# Drift force and free-energy compensation in Hamiltonian adaptive resolution

## Model and statement

Consider $N$ classical molecules at temperature $T$. Molecule $a$ has four sites of equal mass at $\mathbf r_{ai}$, bound into a tetrahedron by an internal potential that depends on their mutual distances. Its centre is $\mathbf R_a=(X_a,Y_a,Z_a)=\frac14\sum_i\mathbf r_{ai}$. Two descriptions of the interaction are to be coupled, one of four-site molecules (label 1) and one of spheres (label 0):

$$
\phi^1_{ab}=\sum_{i,j=1}^{4}v_1(|\mathbf r_{ai}-\mathbf r_{bj}|),\qquad
\phi^0_{ab}=v_0(|\mathbf R_a-\mathbf R_b|),\qquad
V_a^{\nu}=\tfrac12\sum_{b\ne a}\phi^{\nu}_{ab}.
$$

The potentials $v_0$ and $v_1$ are smooth and short-ranged. A smooth resolution function $\lambda(x)$ equals 0 for $x\le0$, rises strictly across the slab $0<x<d$, and equals 1 beyond it. The sites are kept everywhere. The Hamiltonian is the sum of their kinetic energy, the internal potentials and

$$
V=\sum_a\left[\lambda_aV_a^1+(1-\lambda_a)V_a^0-\Delta H(\lambda_a)\right],\qquad \lambda_a=\lambda(X_a). \tag{1}
$$

The compensation $\Delta H$ obeys $\Delta H(0)=0$, and $\Delta H'$ is its derivative with respect to $\lambda$. We abbreviate $D_{ab}=\phi^1_{ab}-\phi^0_{ab}$ and $u_a=V_a^1-V_a^0=\frac12\sum_{b\ne a}D_{ab}$.

A *reference fluid* is a homogeneous fluid of number density $\rho$ with one value of $\lambda$ for all molecules and no compensation. Its Helmholtz free energy per molecule is $f(\lambda,\rho)=F/N$, its pressure is $p=\rho^2\partial f/\partial\rho$, and its chemical potential is $\mu=f+p/\rho$. We take it to be a single phase with $\partial p/\partial\rho>0$. Its intermolecular energy is $\sum_aV_a^0+\lambda\sum_au_a$, so differentiating the logarithm of its canonical partition function gives Kirkwood's identity,

$$
\frac{\partial f}{\partial\lambda}=\langle u_a\rangle_{\lambda,\rho}\equiv u(\lambda,\rho). \tag{2}
$$

The sphere region is a large reservoir with density $\rho_0$, pressure $p_0$ and chemical potential $\mu_0$. Differences at that density are written

$$
\Delta f(\lambda)=\frac{\Delta F}{N}=\int_0^\lambda u(s,\rho_0)\,ds,\qquad
\Delta p(\lambda)=p(\lambda,\rho_0)-p_0, \tag{3}
$$

and the isobar $\rho_p(\lambda)$ is defined by $p(\lambda,\rho_p)=p_0$.

We shall show that each molecule feels, besides pair forces, the drift force

$$
\mathbf F_a^{\rm dr}=-\left[u_a-\Delta H'(\lambda_a)\right]\nabla\lambda(\mathbf R_a), \tag{4}
$$

and that the pair forces without it are not conservative. In local equilibrium the mean drift vanishes and the pressure is uniform for

$$
\Delta H_p(\lambda)=\int_0^\lambda u\big(s,\rho_p(s)\big)\,ds, \tag{5}
$$

whereas the density is uniform for

$$
\Delta H_\rho(\lambda)=\Delta f(\lambda)+\frac{\Delta p(\lambda)}{\rho_0}. \tag{6}
$$

## First derivation: forces and momentum balance

### The force on a molecule

Collecting the two halves of each pair energy turns Eq. (1) into

$$
V=\sum_{a<b}\left[\phi^0_{ab}+w_{ab}D_{ab}\right]-\sum_a\Delta H(\lambda_a),\qquad w_{ab}=\tfrac12(\lambda_a+\lambda_b).
$$

Let $\nabla_a=\sum_i\partial/\partial\mathbf r_{ai}$, the gradient for a rigid translation of molecule $a$. It annihilates the internal potential, so the total force on the molecule is $\mathbf F_a=-\nabla_aV$. Acting on the pair energies, the gradient gives the interpolated forces

$$
\mathbf F_{ab}=-w_{ab}\nabla_a\phi^1_{ab}-(1-w_{ab})\nabla_a\phi^0_{ab}. \tag{7}
$$

They satisfy $\mathbf F_{ba}=-\mathbf F_{ab}$, because $w_{ab}$ is symmetric and the pair energies depend on coordinate differences. Acting on the weights, with $\nabla_aw_{ab}=\frac12\nabla\lambda$, the gradient gives $-\frac12\sum_bD_{ab}\nabla\lambda=-u_a\nabla\lambda$. Acting on the compensation it gives $+\Delta H'\nabla\lambda$. Hence

$$
\mathbf F_a=\sum_{b\ne a}\mathbf F_{ab}+\mathbf F_a^{\rm dr},
$$

with the drift of Eq. (4). Since $\partial X_a/\partial x_{ai}=\frac14$, each site carries a quarter of it.

### The curl of the interpolated force

Suppose the drift is omitted. Taking the curl of Eq. (7) with respect to $\mathbf R_a$, at fixed internal coordinates and fixed other molecules, gives

$$
\nabla_a\times\sum_{b\ne a}\mathbf F_{ab}=-\sum_{b\ne a}\nabla_aw_{ab}\times\nabla_aD_{ab}=-\nabla\lambda\times\nabla_au_a. \tag{8}
$$

This is non-zero wherever $\nabla\lambda\ne0$ and $u_a$ varies with $Y_a$ or $Z_a$. A gradient has zero curl, so no Hamiltonian of the form kinetic plus potential energy generates these forces. Adding $\Delta H'\nabla\lambda$, itself a gradient, leaves Eq. (8) unchanged. The full drift has the curl $-\nabla_au_a\times\nabla\lambda$, which cancels it.

### The balance of momentum

Let the system have cross-section $A$, be periodic in $y$ and $z$, and have its walls far from the slab. The canonical density of centres is $\rho(x)=A^{-1}\langle\sum_a\delta(x-X_a)\rangle$. Differentiate it, replace $\partial_x$ on each delta function by $-\partial/\partial X_a$, and integrate by parts against the Boltzmann factor:

$$
k_BT\,\frac{d\rho}{dx}=\frac1A\Big\langle\sum_aF_{a,x}\,\delta(x-X_a)\Big\rangle .
$$

By antisymmetry, the pair forces contribute $\sum_{a<b}F_{ab,x}[\delta(x-X_a)-\delta(x-X_b)]$ inside the average. This is a derivative of step functions $\theta$. Moving it to the left-hand side produces the gradient of the normal pressure

$$
p_{xx}(x)=k_BT\rho(x)+\frac1A\Big\langle\sum_{a<b}F_{ab,x}\left[\theta(x-X_b)-\theta(x-X_a)\right]\Big\rangle, \tag{9}
$$

whose second term is the pair force transmitted across unit area of the plane at $x$. The drift remains on the right:

$$
\frac{dp_{xx}}{dx}=-\rho(x)\left[\bar u(x)-\Delta H'\right]\frac{d\lambda}{dx}. \tag{10}
$$

Here $\bar u(x)$ is the mean of $u_a$ over molecules centred at $x$. The normal pressure is therefore uniform if and only if the mean drift vanishes at every $x$.

### The two compensations

In a homogeneous fluid, averaging Eq. (9) over $x$ replaces the step functions by $X_a-X_b$ divided by the length of the system. The result is the molecular virial expression, which equals $p$ by the virial theorem. We now assume *local equilibrium*: $p_{xx}$ and $\bar u$ take the values $p$ and $u$ of the reference fluid at the local $\lambda$ and $\rho$. With $\lambda$ as the coordinate across the slab, Eq. (10) becomes

$$
\frac{dp}{d\lambda}=\frac{\partial p}{\partial\lambda}+\frac{\partial p}{\partial\rho}\frac{d\rho}{d\lambda}
=-\rho\left[u(\lambda,\rho)-\Delta H'(\lambda)\right]. \tag{11}
$$

Since $\partial p/\partial\rho>0$, this differential equation and the initial value $\rho(0)=\rho_0$ fix one profile for each $\Delta H$. Conversely, a prescribed profile fixes $\Delta H'$.

For uniform pressure, set $\rho=\rho_p(\lambda)$. The left-hand side vanishes, so $\Delta H'=u(\lambda,\rho_p)$, whose integral is Eq. (5).

For uniform density, set $\rho=\rho_0$ and $d\rho/d\lambda=0$. Then

$$
\Delta H'=u(\lambda,\rho_0)+\frac1{\rho_0}\frac{\partial p}{\partial\lambda},
$$

whose integral is Eq. (6). Each molecule now feels a mean drift $\rho_0^{-1}(\partial p/\partial\lambda)\nabla\lambda$, which supports the pressure difference $\Delta p$.

## Second derivation: work and minimum free energy

### The work of changing resolution

Regard the $\lambda_a$ as labels that can be varied independently of the positions. The energies $V_a^0$ and $V_a^1$ contain no label, so Eq. (1) gives $\partial V/\partial\lambda_a=u_a-\Delta H'(\lambda_a)$.

Because $V$ is a function of state, a small displacement $\boldsymbol\xi$ of molecule $a$ can be made in two stages. First move it with all labels frozen, working against the interpolated pair forces. Then freeze the positions and change its label by $\boldsymbol\xi\cdot\nabla\lambda$. The second stage costs the work $(u_a-\Delta H')\,\boldsymbol\xi\cdot\nabla\lambda$. Equating this to $-\mathbf F_a^{\rm dr}\cdot\boldsymbol\xi$ for arbitrary $\boldsymbol\xi$ gives Eq. (4).

### A closed cycle

Take two molecules of fixed shape and orientation, centred at the same $x$ and a distance $r$ apart along $y$. Lead them through four steps:

1. At $\lambda=0$, change the separation from $r_2$ to $r_1$.
2. Carry the pair rigidly across the slab.
3. At $\lambda=1$, restore the separation $r_2$.
4. Carry the pair rigidly back.

The pair forces do the work $\phi^0(r_2)-\phi^0(r_1)$ in step 1 and $\phi^1(r_1)-\phi^1(r_2)$ in step 3. They do none in steps 2 and 4, since a rigid translation at frozen labels leaves the energy unchanged. With $D=\phi^1-\phi^0$, their total work is

$$
\mathcal W=D(r_1)-D(r_2). \tag{12}
$$

Unless $D$ is constant, there are closed paths with $\mathcal W\neq0$, so the interpolated forces have no potential. Each molecule has $u_a=D/2$. The drift thus does the work $-D(r_1)+2\Delta H(1)$ in step 2 and $D(r_2)-2\Delta H(1)$ in step 4. Its total is $-\mathcal W$, and the complete force does no net work.

### Minimising the free energy

Divide the system into thin slices that exchange molecules. Assume that their free energies add, and that each slice is a reference fluid whose molecules have the extra energy $-\Delta H$. Then

$$
\mathcal F[\rho]=A\int dx\;\rho\left[f(\lambda,\rho)-\Delta H(\lambda)\right]. \tag{13}
$$

Minimise this at fixed $N$ with a Lagrange multiplier. Since $\partial(\rho f)/\partial\rho=\mu$, the stationarity condition is

$$
\mu\big(\lambda,\rho\big)-\Delta H(\lambda)=\mu_0, \tag{14}
$$

where the multiplier has been evaluated in the reservoir. The stationary profile is the unique minimum, because $\partial\mu/\partial\rho=\rho^{-1}\partial p/\partial\rho>0$.

Uniform density follows by inserting $\rho=\rho_0$:

$$
\Delta H=\mu(\lambda,\rho_0)-\mu_0=\Delta f+\frac{\Delta p}{\rho_0},
$$

which is Eq. (6).

For uniform pressure, differentiate $\mu=f+p/\rho$ and use $df=u\,d\lambda+(p/\rho^2)\,d\rho$. The terms in $d\rho$ cancel, leaving the Gibbs–Duhem relation

$$
d\mu=u\,d\lambda+\frac{dp}{\rho}. \tag{15}
$$

Along the isobar $dp=0$, so Eq. (14) requires

$$
\Delta H=\mu(\lambda,\rho_p)-\mu_0=\int_0^\lambda u\big(s,\rho_p(s)\big)\,ds,
$$

which is Eq. (5). The mean work of a label change, $(u-\Delta H')\,d\lambda$, then vanishes, and with it the mean drift.

Both compensations are thus differences of chemical potential, one taken at fixed pressure and the other at fixed density. A single $\Delta H$ makes both quantities uniform if and only if $\Delta p(\lambda)=0$ throughout the slab.

### Kirkwood integration at fixed density

Now choose $\Delta H=\Delta f=\Delta F/N$, the integral of Eq. (3). Equation (14) becomes $\mu(\lambda,\rho)-\mu(\lambda,\rho_0)=-\Delta p/\rho_0$. At fixed $\lambda$, Eq. (15) gives $\partial p/\partial\mu=\rho$, and hence $\partial^2p/\partial\mu^2=\rho^2\kappa$, with the compressibility $\kappa=(\rho\,\partial p/\partial\rho)^{-1}$. Expand about the state $(\lambda,\rho_0)$, whose pressure is $p_0+\Delta p$. The linear term is $-\Delta p$, so

$$
p-p_0=\tfrac12\kappa\,(\Delta p)^2+O\big((\Delta p)^3\big), \tag{16}
$$

with $\kappa$ taken at $(\lambda,\rho_0)$. The choice $\Delta F/N$ therefore equalises the pressure to first order in the mismatch $\Delta p$, and integration along the isobar removes the remainder.

## A model with Gaussian sites

Measure energies in $k_BT$ and lengths in the range of the site potential, and take $v_1=\epsilon_1e^{-r^2}$ and $v_0=\epsilon_0e^{-r^2/\sigma_0^2}$. The assumed parameters are $\epsilon_1$ = 0.1, $\epsilon_0$ = 0.3, $\sigma_0$ = 1.5, a tetrahedron edge $\ell$ = 1 and a reservoir density $\rho_0$ = 0.5.

For the cycle, take two parallel regular tetrahedra separated along a twofold axis. Four site pairs have the squared distance $r^2$, and four each have $r^2+\ell^2$ and $r^2+\ell^2\pm\sqrt2\,r\ell$. Thus

$$
\phi^1(r)=4\epsilon_1e^{-r^2}\left[1+e^{-\ell^2}\left(1+2\cosh(\sqrt2\,r\ell)\right)\right].
$$

With $r_1$ = 1 and $r_2\to\infty$, Eq. (12) gives $\mathcal W$ = 0.245 per cycle.

For the fluid, assume in addition that the molecules are uncorrelated. Each of the 16 site pairs then contributes the same volume integral, whatever the orientations. Up to a constant,

$$
f=\ln\rho-1+\tfrac12c\rho,\qquad c=c_0+\lambda(c_1-c_0),
$$

where $c_0=\pi^{3/2}\epsilon_0\sigma_0^3$ = 5.64 and $c_1=16\pi^{3/2}\epsilon_1$ = 8.91. It follows that $p=\rho+\frac12c\rho^2$, $\mu=\ln\rho+c\rho$, $u=\frac12(c_1-c_0)\rho$ and $\rho_p=(\sqrt{1+2cp_0}-1)/c$, with $p_0$ = 1.20. Equation (14) is solved by the principal branch $W_0$ of the Lambert function:

$$
\rho=\frac1c\,W_0\!\left(c\rho_0\,e^{c_0\rho_0+\Delta H}\right). \tag{17}
$$

The four-site region of this model has the following states.

| Compensation | $\Delta H(1)$ | $\rho/\rho_0$ | $p/p_0$ |
|---|---|---|---|
| none | 0 | 0.710 | 0.760 |
| $\Delta f$ | 0.818 | 0.852 | 1.025 |
| $\Delta H_p$ | 0.746 | 0.840 | 1.000 |
| $\Delta H_\rho$ | 1.636 | 1.000 | 1.339 |

Since $c_1>c_0$, the uncompensated mean drift points toward the spheres and depletes the four-site region. Integrating the right-hand side of Eq. (11) along the profile (17) gives −0.289, the pressure difference $p-p_0$ of the first row. In the second row the mismatch $\Delta p(1)$ = 0.409 is reduced to $p-p_0$ = 0.0304; the leading term of Eq. (16) gives 0.0307.

The pressure $p/p_0$ along the profile (17) is plotted against $\lambda$ for the four rows of the table, at the reservoir density $\rho_0$ = 0.5. Without compensation it falls across the slab to 0.760, whereas the uniform density enforced by $\Delta H_\rho$ makes it rise linearly to 1.339. The choice $\Delta H_p$ keeps it exactly constant, and $\Delta f$ departs from that line only at second order in $\Delta p$, reaching 1.025 in the four-site region.

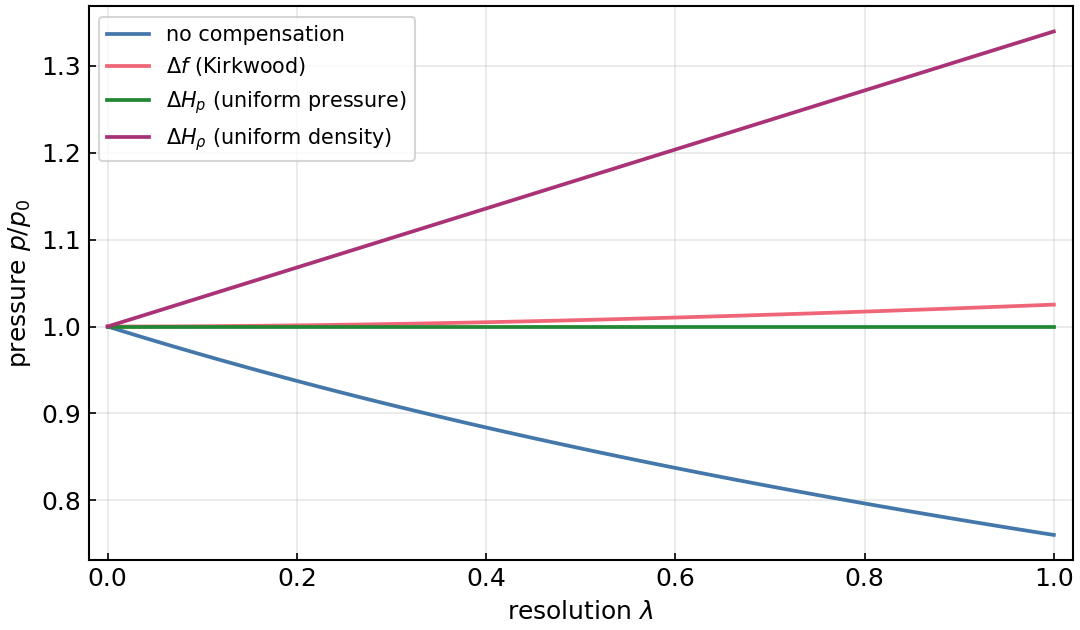

## What each route assumes

**Both routes** use classical statistics, the energy (1) with each pair energy shared equally, and a reservoir at $\lambda=0$. Both require reference fluids with a smooth free energy and $\partial p/\partial\rho>0$ over the states visited, including the isobar. Neither uses the uncorrelated-molecule premise of the example.

**The first route** obtains the drift and the curl from differentiability alone, configuration by configuration. The balance (10) adds canonical equilibrium, planar symmetry and the absence of wall forces at the plane considered; it holds for any slab width. Local equilibrium enters at the last step, as a premise about two averages, $p_{xx}$ and $\bar u$. The virial theorem links the first of them to thermodynamics.

**The second route** obtains the drift and the cycle from the premise that energy is a function of state. For the compensations it assumes locality at the outset: the free energy (13) contains no gradients of $\rho$ or $\lambda$, and is minimised by exchange of molecules. It needs no microscopic expression for the pressure, which here means that of the reference fluid.

The two locality premises lead to the same profile. Differentiating Eq. (14) across the slab and inserting Eq. (15) gives $dp/d\lambda=-\rho\,(u-\Delta H')$, which is Eq. (11). The uniform quantity $\mu-\Delta H$ of the second route is a first integral of the force balance of the first.